Why does counting only first crossings give the same κ with less noise?

QUESTION

I model exchange diffusion on Al(100). Atom 1 starts as the adatom and atom 2 sits in the top layer; at the end they have swapped roles. My coordinate is the height difference q = z₂ − z₁, negative before the exchange (state A) and positive after it (state B). My dividing plane q = q* turned out to lie on the B side of the free-energy maximum. The Bennett–Chandler average, which adds up signed velocities, now gives a small κ buried in noise. I was told to use

κ = ⟨q̇ θ(q̇) χ_AB⟩* / ⟨q̇ θ(q̇)⟩*

where χ_AB = 1 only for the first crossing of a path that comes from A and ends in B. The relative error should then go as (κN)^(−1/2) instead of 1/(κ√N). How does this follow, and does the side of the plane matter?

ANSWER

The formula holds for any plane between the two states. The side can matter for the Bennett–Chandler error: in the frictionless model below, this error scales as 1/(κ√N) for a plane on the B side, but as 1/√(κN) for a plane equally far below the maximum on the A side.

Definitions

Let A be the region q < a and B the region q > b, with a < q* < b. The phase point x contains all variables, including those of any thermostat. The dynamics is deterministic, with a stationary density ρ, and ⟨…⟩ is the average over ρ. The star means "given q = q*"; θ is the unit step.

• J₊ = ⟨q̇ θ(q̇) δ(q − q*)⟩ is the frequency of upward crossings. By stationarity, downward crossings have the same frequency.
• J_AB is the frequency of passages from A to B. A passage starts when the path leaves A and ends when it enters B, with no return to A in between.
• κ = J_AB / J₊.
• h(x) = 1 if the path from x reaches B before A, otherwise 0.
• χ_AB(x) = 1 for an upward crossing if h = 1 and the path, followed backward, reaches A before it meets q* again. Otherwise χ_AB = 0.
• p₊ and p₋ are the fractions of upward and downward crossings with h = 1.

The Bennett–Chandler formula is κ = ⟨q̇ h⟩* / ⟨q̇ θ(q̇)⟩*. Here h stands for the indicator of B at a plateau time, when each path is still in the first state it reached.

ROUTE 1: count crossings along one long trajectory

Follow a trajectory for a time 𝒯. At each crossing time tᵢ,

δ(q(t) − q*) = Σᵢ δ(t − tᵢ) / |q̇(tᵢ)|

so the time integral of q̇ δ(q − q*) h is the sum of the signs of all crossings with h = 1. Sort these crossings by the piece of path between visits to A or B:

A to B: + − + − … +
B to B: − + − + … +, or no crossing

Pieces that end in A have h = 0 and add nothing. In a B-to-B piece the signs cancel in pairs. In an A-to-B piece the first + remains, and each later − cancels the + after it. Therefore

(signed sum) = (number of first crossings, χ_AB = 1) = (number of A-to-B passages)

apart from the pieces cut off at the two ends, which change each count by at most one per end. Divide by 𝒯 and let 𝒯 → ∞. Time averages become averages over ρ:

⟨q̇ δ(q − q*) h⟩ = ⟨q̇ θ(q̇) δ(q − q*) χ_AB⟩ = J_AB

Division by J₊ gives both formulas for κ. It also shows that p₊ − p₋ = κ.

Now the errors. Draw N independent upward crossings with weight q̇ and let K be the number with χ_AB = 1. Each succeeds with probability κ, so K is binomial and K/N has variance κ(1 − κ)/N:

relative error (first crossings) = √[(1 − κ)/(κN)] → (κN)^(−1/2) as κ → 0

For Bennett–Chandler, draw N independent crossings of both directions with weight |q̇|. Let U upward and D downward ones reach B. Their probabilities per draw are p₊/2 and p₋/2, so 2(U − D)/N has mean κ. The multinomial variances and covariance give

Var(U − D) = N [(p₊ + p₋)/2 − κ²/4]

With P = (p₊ + p₋)/2, the fraction of all draws that reach B,

relative error (Bennett–Chandler) = √(4P − κ²) / (κ√N)

This scales as 1/(κ√N) if P stays above a fixed positive number as κ → 0.

ROUTE 2: balance probability in phase space

This route follows no individual sequence of crossings. In a stationary ensemble the probability inside any fixed set of phase points is constant, so inflow equals outflow.

Set S₁: points outside A and B whose backward path meets A before q*, and whose forward path meets B before A.

• Inflow: departures from A that go on to B without returning. Their frequency is J_AB.
• Outflow: the path must get past q* to reach B, and it leaves S₁ when it first does so. That point has χ_AB = 1.

Hence J_AB = ⟨q̇ θ(q̇) δ(q − q*) χ_AB⟩. Dividing by J₊ gives the first-crossing formula.

Set S₂: points with q* < q < b and h = 1. Let J_BB be the frequency of departures from B that return to B before reaching A. By stationarity it is also the frequency of arrivals in B from such excursions.

• Inflow: p₊J₊ through q*, and J_BB from B.
• Outflow: p₋J₊ through q*, and J_AB + J_BB into B.

The J_BB terms drop out, leaving (p₊ − p₋)J₊ = J_AB. This is the Bennett–Chandler formula.

For the errors, write each estimator as the mean of N independent weights w. Its variance is (⟨w²⟩ − κ²)/N, with the average taken over the sampled crossings.

• First crossings, upward draws: w = χ_AB. Since χ_AB² = χ_AB, ⟨w²⟩ = κ.
• Bennett–Chandler, draws in both directions: w = 2 sign(q̇) h. Squaring removes the sign, so ⟨w²⟩ = 4⟨h⟩ = 4P.

The relative errors are therefore √(κ − κ²)/(κ√N) and √(4P − κ²)/(κ√N), as in Route 1. The signs cancel in the mean but not in the second moment.

Since p₊ = κ + p₋ ≥ κ, we also have P ≥ κ/2. The Bennett–Chandler variance is thus at least (2κ − κ²)/N, which exceeds (κ − κ²)/N for every κ > 0. At equal N, first crossings give the smaller error for any plane.

WHAT EACH ROUTE ASSUMES

Both: q has a velocity, crossings are not tangential, and almost every path between the states reaches A or B in both time directions. The error formulas also need independent draws with the stated flux weights.

Route 1: time averages along the trajectory equal averages over ρ, and a finite time contains finitely many crossings.

Route 2: ρ is stationary and the fluxes through q* and the edges of A and B are finite. It does not need one trajectory to sample all of ρ.

Neither route uses time-reversal symmetry or places q* at the free-energy maximum. A separation of time scales enters when h is replaced by the indicator of B at a plateau time.

YOUR PLANE IN A MODEL

Take a canonical ensemble at 400 K. Let the free energy along q have one maximum, at q = 0, and let your plane lie an assumed W = 0.12 eV below it on the B side. Between a and b, let q move without friction in this free energy; inside A and B, a thermostat acts. These are model assumptions, not data for Al.

Let u be q̇ divided by its thermal width. Upward crossings then have the flux-weighted density u exp(−u²/2). An upward crossing came from A if its kinetic energy exceeds W, that is, if u²/2 > W/kT. All upward crossings go on to B, so

κ = ∫ u exp(−u²/2) du from √(2W/kT) to ∞ = exp(−W/kT) = 0.0308

Downward crossings with less kinetic energy than W turn back and reach B. Hence p₊ = 1, p₋ = 1 − κ and 4P = 4 − 2κ. The Bennett–Chandler error tends to 2/(κ√N) as κ → 0.

Now move the plane to the A side, again W below the maximum. The value of κ is the same, but p₊ = κ and p₋ = 0, so 4P = 2κ. The Bennett–Chandler error now tends to √(2/(κN)), the same power of κ as for first crossings.

The relative error of κ in this model is plotted against κ on logarithmic axes, with N = 10000 draws for every curve; the vertical line marks κ = 0.0308, the value for the assumed W. Toward small κ, the Bennett–Chandler curve for the B side rises twice as steeply as the other two, which become parallel.

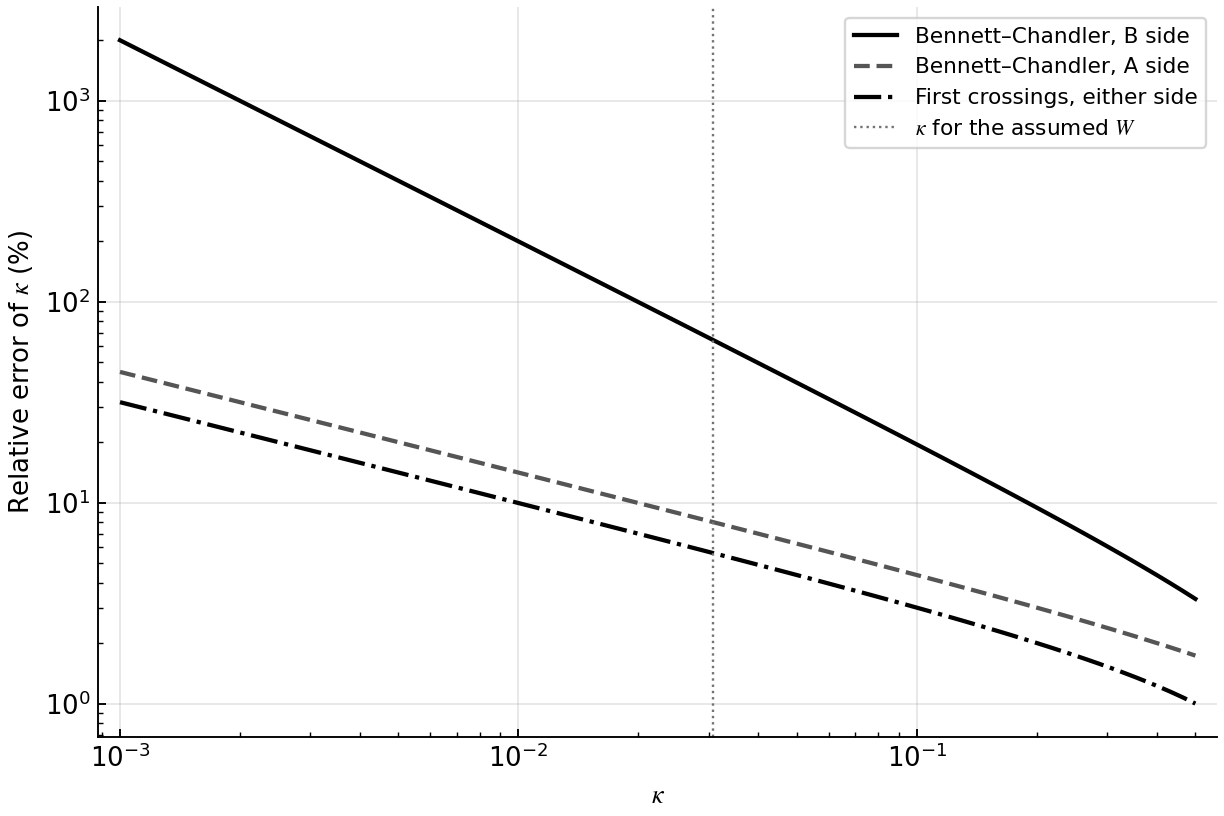

Relative errors for N = 10000 draws:

First crossings, either side: 5.61 %
Bennett–Chandler, plane on the A side: 8.00 %
Bennett–Chandler, plane on the B side: 64.5 %

For a relative error of 10 % with your B-side plane, first crossings need 3150 draws and Bennett–Chandler needs 4.16 × 10⁵.